# Mean and peak resistance of a uniform-flux disc

A circular thin-film resistor of radius $a$ releases heat at a uniform rate per area into a thick substrate of thermal conductivity $k$. Its spreading resistance has two values, one for the hottest point and one for the area average:

$$R_{\max}=\frac{1}{\pi k a},\qquad R_{\text{mean}}=\frac{8}{3\pi^2 k a}.$$

The mean value is 8.1 percent above the resistance $1/(4ka)$ of a disc held at one temperature. Two derivations follow. The first adds up point sources by plane geometry, and the second solves Laplace's equation with Bessel functions.

## Problem and conventions

The substrate fills the half-space $z\ge 0$, with $z$ pointing into the solid and $r$ measured from the disc's axis. It is homogeneous and isotropic, $k$ does not depend on temperature, and the state is steady. The symbol $\theta$ denotes the temperature rise above the value far from the disc. It satisfies

$$\nabla^2\theta=0,\qquad -k\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=\begin{cases}q, & r<a\\ 0, & r>a\end{cases},\qquad \theta\to0 \text{ far away}.$$

The total heat flow is $Q=\pi a^2 q$. The two resistances are defined by

$$R_{\max}=\frac{\theta_{\max}}{Q},\qquad R_{\text{mean}}=\frac{\theta_{\text{mean}}}{Q},\qquad \theta_{\text{mean}}=\frac{1}{\pi a^2}\int_{\text{disc}}\theta(r,0)\,dA .$$

## Route 1: point sources and chords

### Step 1: one point source

Let heat $dQ$ enter at one point of the surface. At distance $\rho$ it crosses a hemisphere of area $2\pi\rho^2$, so

$$-k\frac{d\theta}{d\rho}=\frac{dQ}{2\pi\rho^2}\quad\Rightarrow\quad \theta=\frac{dQ}{2\pi k\rho}.$$

This flow is radial, so none of it crosses the surface elsewhere, and the insulated part of the boundary condition is met. The equations are linear. With $dQ=q\,dA'$, the rise at a surface point $P$ is therefore

$$\theta(P)=\frac{q}{2\pi k}V(P),\qquad V(P)=\int_{\text{disc}}\frac{dA'}{\rho}.$$

### Step 2: the integral becomes a sum of chords

Take polar coordinates $(\rho,\varphi)$ centred on $P$, with $P$ inside the disc at radius $r$. The area element is $\rho\,d\rho\,d\varphi$, and its factor $\rho$ cancels the denominator. What remains is the distance from $P$ to the edge, integrated over all directions.

Two opposite directions together make a full chord through $P$. If $\varphi$ is measured from the line joining $P$ to the centre, this chord passes the centre at distance $r|\sin\varphi|$ and has length $2\sqrt{a^2-r^2\sin^2\varphi}$. Hence

$$V(r)=2\int_0^{\pi}\sqrt{a^2-r^2\sin^2\varphi}\;d\varphi=4a\,E\!\left(\frac{r^2}{a^2}\right),$$

where $E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\,d\varphi$ is the complete elliptic integral of the second kind, written with the parameter $m$. The surface profile inside the disc is

$$\theta(r,0)=\frac{2qa}{\pi k}\,E\!\left(\frac{r^2}{a^2}\right).$$

### Step 3: the peak

The integrand of $E(m)$ falls as $m$ grows, so $\theta$ falls from the centre to the rim.

For a surface point outside the disc, the lines that meet the disc have $|\sin\varphi|\le a/r$, and

$$V(r)=2\int_{-\varphi_0}^{\varphi_0}\sqrt{a^2-r^2\sin^2\varphi}\;d\varphi,\qquad \varphi_0=\arcsin\frac{a}{r}.$$

Both the range and the integrand shrink as $r$ grows, so the fall continues beyond the rim. For a point at depth $z$ below the surface, each distance $\rho$ is replaced by the larger distance $\sqrt{\rho^2+z^2}$, which lowers $\theta$ again. The hottest point of the solid is thus the centre of the disc.

There each chord is a diameter, so $V(0)=2\pi a$ and

$$\theta_{\max}=\frac{q}{2\pi k}\,2\pi a=\frac{qa}{k},\qquad R_{\max}=\frac{qa/k}{\pi a^2q}=\frac{1}{\pi k a}.$$

### Step 4: the mean, by growing the disc

The average needs the double integral

$$W(a)=\int_{\text{disc}}V\,dA=\int_{\text{disc}}\int_{\text{disc}}\frac{dA\,dA'}{\rho}.$$

Let a disc of radius $b$ grow by a ring of width $db$. New pairs of area elements arise between the ring and the old disc. Each such pair counts twice, because either member can be $dA$. Pairs within the ring contribute at order $db^2\ln(b/db)$, which vanishes against $db$ in the limit.

The old disc's $V$ at its own rim follows from the chord formula with $r=a=b$:

$$V_{\text{rim}}(b)=2\int_0^\pi b|\cos\varphi|\,d\varphi=4b.$$

The ring has area $2\pi b\,db$, so

$$dW=2\cdot4b\cdot2\pi b\,db=16\pi b^2\,db.$$

With $W(0)=0$, integration gives

$$W(a)=\frac{16\pi a^3}{3}.$$

The mean rise and the mean resistance are then

$$\theta_{\text{mean}}=\frac{q}{2\pi k}\,\frac{W(a)}{\pi a^2}=\frac{8qa}{3\pi k},\qquad R_{\text{mean}}=\frac{8qa/(3\pi k)}{\pi a^2 q}=\frac{8}{3\pi^2ka}.$$

## Route 2: Laplace's equation with Bessel functions

### Step 1: the field

The functions $J_0(\lambda r)e^{-\lambda z}$ with $\lambda>0$ satisfy Laplace's equation and decay with depth. Write

$$\theta(r,z)=\int_0^\infty A(\lambda)J_0(\lambda r)e^{-\lambda z}\,d\lambda .$$

The flux entering at the surface is $k\int_0^\infty\lambda A(\lambda)J_0(\lambda r)\,d\lambda$. It must equal $q$ for $r<a$ and zero for $r>a$. Inversion of the Hankel transform gives

$$kA(\lambda)=q\int_0^a J_0(\lambda r)\,r\,dr=\frac{qa\,J_1(\lambda a)}{\lambda},$$

and therefore

$$\theta(r,z)=\frac{qa}{k}\int_0^\infty J_1(\lambda a)J_0(\lambda r)e^{-\lambda z}\,\frac{d\lambda}{\lambda}.$$

Since $|J_0|\le1$ and $|J_1(\lambda a)|/\lambda$ is integrable, this integral converges absolutely and uniformly down to $z=0$.

### Step 2: the hottest point lies on the axis

For $z>0$, differentiation under the integral gives

$$\frac{\partial\theta}{\partial r}=-\frac{qa}{k}\int_0^\infty J_1(\lambda a)J_1(\lambda r)e^{-\lambda z}\,d\lambda .$$

Let $D^2=a^2+r^2-2ar\cos\psi$. The addition theorem for $J_0(\lambda D)$, projected on $\cos\psi$, reads

$$J_1(\lambda a)J_1(\lambda r)=\frac1\pi\int_0^\pi J_0(\lambda D)\cos\psi\,d\psi .$$

Lipschitz's integral $\int_0^\infty J_0(\lambda D)e^{-\lambda z}d\lambda=1/\sqrt{D^2+z^2}$ then yields

$$\frac{\partial\theta}{\partial r}=-\frac{qa}{\pi k}\int_0^\pi\frac{\cos\psi}{\sqrt{D^2+z^2}}\,d\psi .$$

Pair $\psi$ with $\pi-\psi$. The positive values of $\cos\psi$ go with the smaller $D$ and so carry the larger weight. The integral is positive, and $\theta$ falls with $r$ at each depth $z>0$. By continuity, no surface point is hotter than the centre.

### Step 3: the peak

On the axis, $J_0(0)=1$ and

$$\frac{\partial\theta}{\partial z}(0,z)=-\frac{qa}{k}\int_0^\infty J_1(\lambda a)e^{-\lambda z}\,d\lambda .$$

Because $J_0'=-J_1$, integration by parts and Lipschitz's integral give

$$\int_0^\infty J_1(\lambda a)e^{-\lambda z}\,d\lambda=\frac1a\left(1-\frac{z}{\sqrt{a^2+z^2}}\right).$$

The right side is positive, so $\theta$ falls with depth along the axis. Integration from $z$ to infinity, where $\theta=0$, gives

$$\theta(0,z)=\frac qk\left(\sqrt{a^2+z^2}-z\right).$$

The maximum is at $z=0$. It equals $qa/k$, and division by $Q=\pi a^2q$ gives $R_{\max}=1/(\pi ka)$.

### Step 4: the mean

The area average of $J_0(\lambda r)$ over the disc is

$$\frac{2}{a^2}\int_0^aJ_0(\lambda r)\,r\,dr=\frac{2J_1(\lambda a)}{\lambda a}.$$

Insert this in the surface temperature and substitute $x=\lambda a$:

$$\theta_{\text{mean}}=\frac{2qa}{k}\int_0^\infty\left(\frac{J_1(x)}{x}\right)^2dx .$$

The remaining integral follows from Poisson's representation

$$\frac{J_1(x)}{x}=\frac1\pi\int_{-1}^{1}\sqrt{1-t^2}\,\cos(xt)\,dt .$$

This makes $\pi J_1(x)/x$ the Fourier transform of $f(t)=\sqrt{1-t^2}$ on $|t|<1$, with $f=0$ elsewhere. Parseval's theorem for this even, square-integrable function states

$$\int_0^\infty\left(\frac{\pi J_1(x)}{x}\right)^2dx=\pi\int_{-1}^1f(t)^2\,dt=\pi\int_{-1}^1(1-t^2)\,dt=\frac{4\pi}{3}.$$

Division by $\pi^2$ gives

$$\int_0^\infty\left(\frac{J_1(x)}{x}\right)^2dx=\frac{4}{3\pi},\qquad \theta_{\text{mean}}=\frac{8qa}{3\pi k},\qquad R_{\text{mean}}=\frac{8}{3\pi^2ka}.$$

Both routes give the same pair of resistances.

## The isothermal disc as a reference

The chord method also gives the resistance of a disc at one temperature. Try the flux $q(s)=C/\sqrt{a^2-s^2}$ at radius $s<a$, with no flux outside. Through a point $P$ inside the disc, draw a chord of half-length $c$ whose midpoint is at distance $p$ from the centre, so that $c^2=a^2-p^2$. At distance $u$ from the midpoint, $s^2=p^2+u^2$ and $a^2-s^2=c^2-u^2$. The chord contributes

$$\int_{-c}^{c}\frac{C\,du}{\sqrt{c^2-u^2}}=\pi C,$$

whatever its direction and whatever the position of $P$. Integration over directions from $0$ to $\pi$ gives $\pi^2C$, so the disc has the uniform rise

$$\theta_0=\frac{\pi^2C}{2\pi k}=\frac{\pi C}{2k}.$$

The heat flow is

$$Q=\int_0^a\frac{2\pi s\,C}{\sqrt{a^2-s^2}}\,ds=2\pi aC,$$

and hence

$$R_{\text{iso}}=\frac{\theta_0}{Q}=\frac{1}{4ka},\qquad \frac{R_{\text{mean}}}{R_{\text{iso}}}=\frac{32}{3\pi^2},\qquad \frac{R_{\max}}{R_{\text{mean}}}=\frac{3\pi}{8}.$$

The peak rise of the uniform-flux disc exceeds its mean rise by 17.8 percent.

## Numbers for a test resistor

Consider a model of a circular resistor on thick fused silica, with radius 50 µm, heating power 5 mW and an assumed substrate conductivity of 1.4 W/(m K). All the heat is taken to enter the substrate. The values below are those of the model.

| Quantity | Formula | Resistance (K/W) | Rise (K) |
|---|---|---|---|
| Centre, uniform flux | $1/(\pi ka)$ | 4550 | 22.7 |
| Area mean, uniform flux | $8/(3\pi^2ka)$ | 3860 | 19.3 |
| Rim, uniform flux | $2/(\pi^2ka)$ | 2890 | 14.5 |
| Isothermal disc | $1/(4ka)$ | 3570 | 17.9 |

The rim entry follows from $V_{\text{rim}}=4a$, which gives $\theta_{\text{rim}}=2qa/(\pi k)$.

The radius $r$ runs from the centre of the disc to its rim in the plot of the surface temperature rise, with $a$ = 50 µm, a heating power of 5 mW and $k$ = 1.4 W/(m K) held fixed. The uniform-flux profile starts above both horizontal lines, falls ever more steeply towards the rim, and crosses first its own area mean and then the level of the isothermal disc.

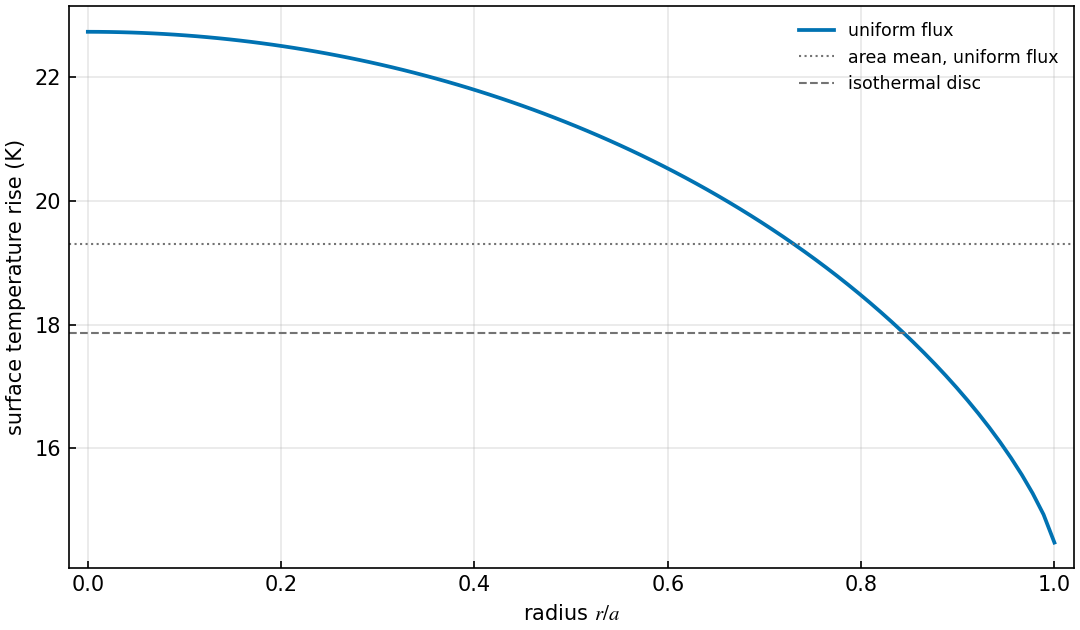

Suppose a thermometer weights each element of the disc's area equally and gives the resistance $R$. For uniform flux, the conductivity is then

$$k=\frac{8}{3\pi^2aR}.$$

Inserting the same $R$ in the isothermal formula would give $1/(4aR)$, which is too low by 7.47 percent. Inserting it in the peak formula would give $1/(\pi aR)$, which is too high by 17.8 percent.

## What each route assumes

**Both routes** assume a steady state, a constant and isotropic $k$, a half-space, uniform flux inside the disc and zero flux outside it. They also assume that the temperature rise vanishes far away.

**Route 1** uses these premises as follows:

- The kernel $1/(2\pi k\rho)$ requires a homogeneous half-space with an insulated surface around the source.
- Superposition requires linear equations, hence a $k$ independent of temperature.
- The reduction to chord lengths requires uniform flux, since $q$ is taken outside the integral.
- The growth argument requires a kernel symmetric in its two points and a circular rim, on which $V$ has one value.

**Route 2** uses them as follows:

- The expansion in $J_0(\lambda r)$ requires axial symmetry.
- The factor $e^{-\lambda z}$ requires a homogeneous solid without a lower boundary.
- The amplitude $A(\lambda)$ requires the flux to be prescribed over the whole surface.
- The evaluation of the mean uses Parseval's theorem, whose condition is met because $f$ is square-integrable.

### How thick is thick?

Route 2 can replace the half-space by a laterally unbounded slab of thickness $H$ whose base is held at $\theta=0$. The depth factor becomes

$$e^{-\lambda z}\;\to\;\frac{\sinh\lambda(H-z)}{\cosh\lambda H}.$$

It vanishes at $z=H$ and has slope $-\lambda$ at $z=0$, so $A(\lambda)$ is unchanged. At the surface the integrand gains the factor $\tanh\lambda H$. The mean resistance is reduced by

$$\Delta R_{\text{mean}}=\frac{2}{\pi ka}\int_0^\infty\left(\frac{J_1(x)}{x}\right)^2\left(1-\tanh\frac{xH}{a}\right)dx .$$

Poisson's representation gives $|J_1(x)/x|\le\tfrac12$, and $\int_0^\infty(1-\tanh u)\,du=\ln2$. Therefore

$$0<\Delta R_{\text{mean}}\le\frac{\ln2}{2\pi kH},\qquad \frac{\Delta R_{\text{mean}}}{R_{\text{mean}}}\le\frac{3\pi\ln2}{16}\,\frac aH .$$

At the centre, the change is

$$\Delta R_{\text{centre}}=\frac{1}{\pi ka}\int_0^\infty\frac{J_1(x)}{x}\left(1-\tanh\frac{xH}{a}\right)dx,$$

and the same two facts bound its magnitude by $\ln2/(2\pi kH)$ as well. For a slab 2 mm thick under the model resistor, the mean resistance differs from the half-space result by at most 1.021 percent. The centre resistance differs by at most 0.87 percent.